Circular island in a no-flux cell: an exact radius law for level-set epitaxy

1. Premises and conventions

A one-layer island is a disk of radius R(t), centred in a circular cell of radius C, with 0 < R < C. The distance from the centre is r. A dot means d/dt, a prime means d/dr.

(a) Deposition. F atoms land per unit area and unit time, uniformly over the cell, island included. No atom desorbs.
(b) Diffusion. Adatoms are described by their mean number per area, ρ. They diffuse isotropically with constant D on the substrate and on the island. No further island nucleates on either.
(c) Cell edge. No net adatom current crosses r = C, so ρ′(C) = 0.
(d) Island edge. The edge absorbs every adatom that reaches it, from outside or from on top, and releases none. Hence ρ = 0 on both sides of r = R. There is no barrier to descent.
(e) Growth. Each absorbed atom adds the area A to the island.
(f) Quasi-steady state. At each instant ρ is the steady solution for the present R, so ∂ρ/∂t is set to zero in the diffusion equation.

The task is to find ρ, then Ṙ, then R(t).

2. Adatoms outside the island

With (a), (b) and (f), the balance of adatoms in R < r < C is

D∇²ρ + F = 0.

The solution is unique. Let w be the difference of two solutions. Then ∇²w = 0, w = 0 at r = R and the normal derivative of w vanishes at r = C. Multiplying ∇²w = 0 by w and integrating by parts gives ∫|∇w|² dA = 0, where dA is here the area element. So w is constant, and its value at r = R makes it zero. A solution that depends on r alone is therefore the full solution.

For such a solution the equation reads

(D/r)(rρ′)′ = −F.

Multiply by r/D and integrate once:

rρ′ = −Fr²/(2D) + a.

The no-flux condition at r = C gives a = FC²/(2D), so

ρ′(r) = F(C² − r²)/(2Dr).   (1)

Integrate from R, where ρ = 0, to r:

ρ(r) = (F/2D)[C² ln(r/R) − (r² − R²)/2],

or

ρ(r) = (F/4D)[R² − r² + 2C² ln(r/R)], R ≤ r ≤ C.   (2)

By (1), ρ′ > 0 for R < r < C. The density rises from zero at the island to its maximum at the cell edge:

ρ(C) = (F/4D)[R² − C² + 2C² ln(C/R)].   (3)

3. Adatoms on top of the island

The same equation holds for r < R, and one integration gives rρ′ = −Fr²/(2D) + b. A nonzero b would mean a point source or sink at the centre. There is none, so b = 0. With ρ(R) = 0,

ρ_top(r) = (F/4D)(R² − r²), 0 ≤ r ≤ R.   (4)

4. Arrivals at the edge

Count arrivals per unit edge length and unit time. The edge moves, so the outside rate is Dρ′(R) + ρ(R)Ṙ, where the second term counts adatoms swept up by the advancing edge. It vanishes because ρ(R) = 0. The corresponding sweep term on top vanishes for the same reason.

From outside, by (1):

J_out = Dρ′(R) = F(C² − R²)/(2R).

From on top, by (4):

J_top = −Dρ′_top(R) = FR/2.

Check by counting: 2πR J_out = πF(C² − R²) is the deposition rate on the bare ring, and 2πR J_top = πFR² is the deposition rate on the island. Together they make πFC², the deposition rate on the whole cell.

5. Island speed and radius

In unit time the island area grows by 2πRṘ. By (e) this equals A times the number of arrivals:

2πRṘ = A · 2πR(J_out + J_top) = πFAC².

Hence

Ṙ = FAC²/(2R).   (5)

D has cancelled: it sets the adatom density, but not the speed.

Since d(R²)/dt = 2RṘ = FAC², integration from R(0) = R₀ gives

R(t)² = R₀² + FAC² t,   (6)

valid until R reaches C at t = (C² − R₀²)/(FAC²). The coverage θ = R²/C² obeys θ = θ₀ + FAt, with θ₀ = R₀²/C².

6. Level-set form

Let φ < 0 inside the island and φ > 0 outside, with φ = 0 on its edge. The outward normal is n = ∇φ/|∇φ|. An edge with normal speed v obeys

∂φ/∂t + v|∇φ| = 0.

Here v = AD[(∂ρ/∂n)_out − (∂ρ/∂n)_top], which for the disk is A(J_out + J_top), the speed (5).

An explicit solution is

φ(r, t) = r² − R₀² − FAC² t,   (7)

with the speed extended off the edge as v(r) = FAC²/(2r) for r > 0. Proof: ∂φ/∂t = −FAC² and |∇φ| = 2r, so v|∇φ| = FAC² and the sum is zero. The zero of φ lies at the radius (6).

The test for a numerical solution is thus a straight line: R² against t, with slope FAC².

Suppose the program loses the atoms that land on top. Then J_top is missing, and

dθ/dt = FA(1 − θ), so θ = 1 − (1 − θ₀) exp(−FAt).   (8)

The line becomes a curve whose slope falls as the island grows. This separates a missing top current from a wrong constant factor in v, which leaves the line straight.

7. Atom count of the quasi-steady solution

Equation (5) puts the whole deposition rate into the island. The number N of adatoms in the cell nevertheless changes with R, so premise (f) leaves a mismatch in the atom count. Integrating (4) over the island and (2) over the ring gives

N = ∫₀ᴿ 2πr ρ_top dr + ∫ from R to C of 2πr ρ dr
  = (πFC²/2D)[C² ln(C/R) − 3C²/4 + R²].   (9)

Differentiate with respect to R:

dN/dR = (πFC²/2D)(2R − C²/R).

Multiply by Ṙ from (5) and divide by the deposition rate πFC²:

ε = Ṅ/(πFC²) = (FAC²/4D)(2 − C²/R²).   (10)

ε is the mismatch as a fraction of the deposition rate. It is negative for R < C/√2, where the adatom number falls during growth. In that range |ε| decreases as R increases. At fixed R and C, |ε| is proportional to FA/D.

8. Numerical illustration

Take homoepitaxy on the square-lattice (001) surface of a model wiring metal.

Given conditions:
- temperature T = 450 K
- cell radius C = 10 nm
- flux F = 1 nm⁻² s⁻¹
- initial radius R₀ = 2 nm
- final radius R₁ = 5 nm

Assumed model parameters:
- side of the surface unit cell s = 0.25 nm, with one atom per cell, so A = s²
- diffusion law D = D₀ exp(−E/k_BT), with D₀ = 0.001 cm²/s and E = 0.5 eV

Area and diffusion constant:
A = 0.0625 nm²
D = 2.51 × 10⁻⁹ cm²/s

Slope of R² against t:
FAC² = 6.25 nm²/s

Island speed from (5):
at R₀: 1.56 nm/s
at R₁: 0.625 nm/s

Adatom density at the cell edge from (3), for R = R₀:
ρ(C) = 2.25 × 10⁻⁴ nm⁻²

Mismatch from (10):
at R₀: ε = −1.43 × 10⁻⁴
at R₁: ε = −1.24 × 10⁻⁵
R₁ lies below C/√2, so |ε| is largest on this path at the start.

Growth time from R₀ to R₁ by (6):
t = (R₁² − R₀²)/(FAC²) = 3.36 s

With the top current left out, (8) gives instead
t = ln[(C² − R₀²)/(C² − R₁²)]/(FA) = 3.95 s.

The plot below shows R² against t for C = 10 nm, F = 1 nm⁻² s⁻¹, A = 0.0625 nm² and R₀ = 2 nm, as given by the exact law (6), by (8) without the top current, and by growth with v halved as an example of a wrong constant factor. Halving v lowers the slope but leaves the line straight, whereas the missing top current bends it. The bent curve starts close to the exact line and falls further below it as the island grows.

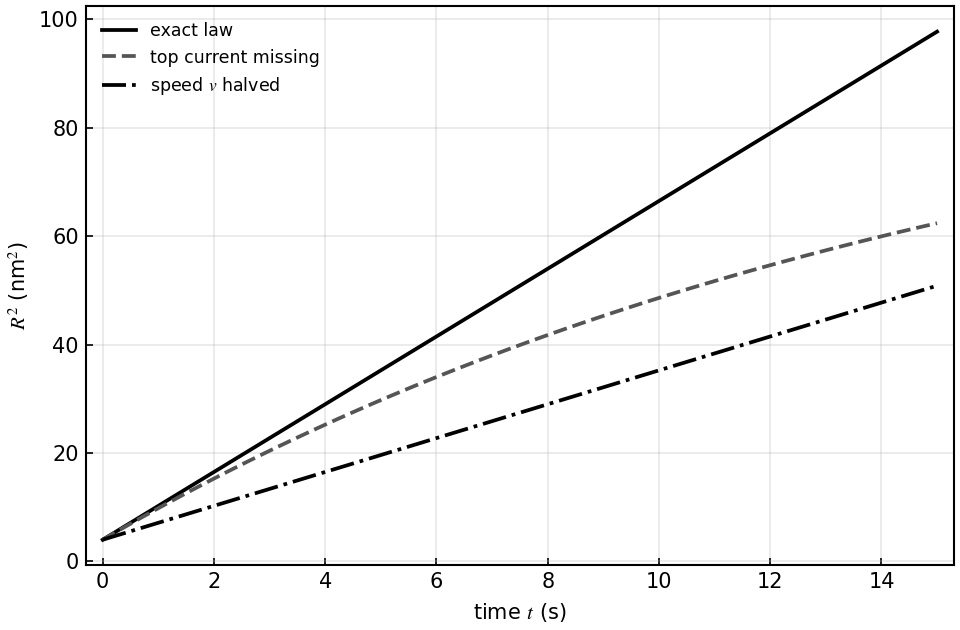

For this model island the benchmark is therefore growth from 2 nm to 5 nm in 3.36 s.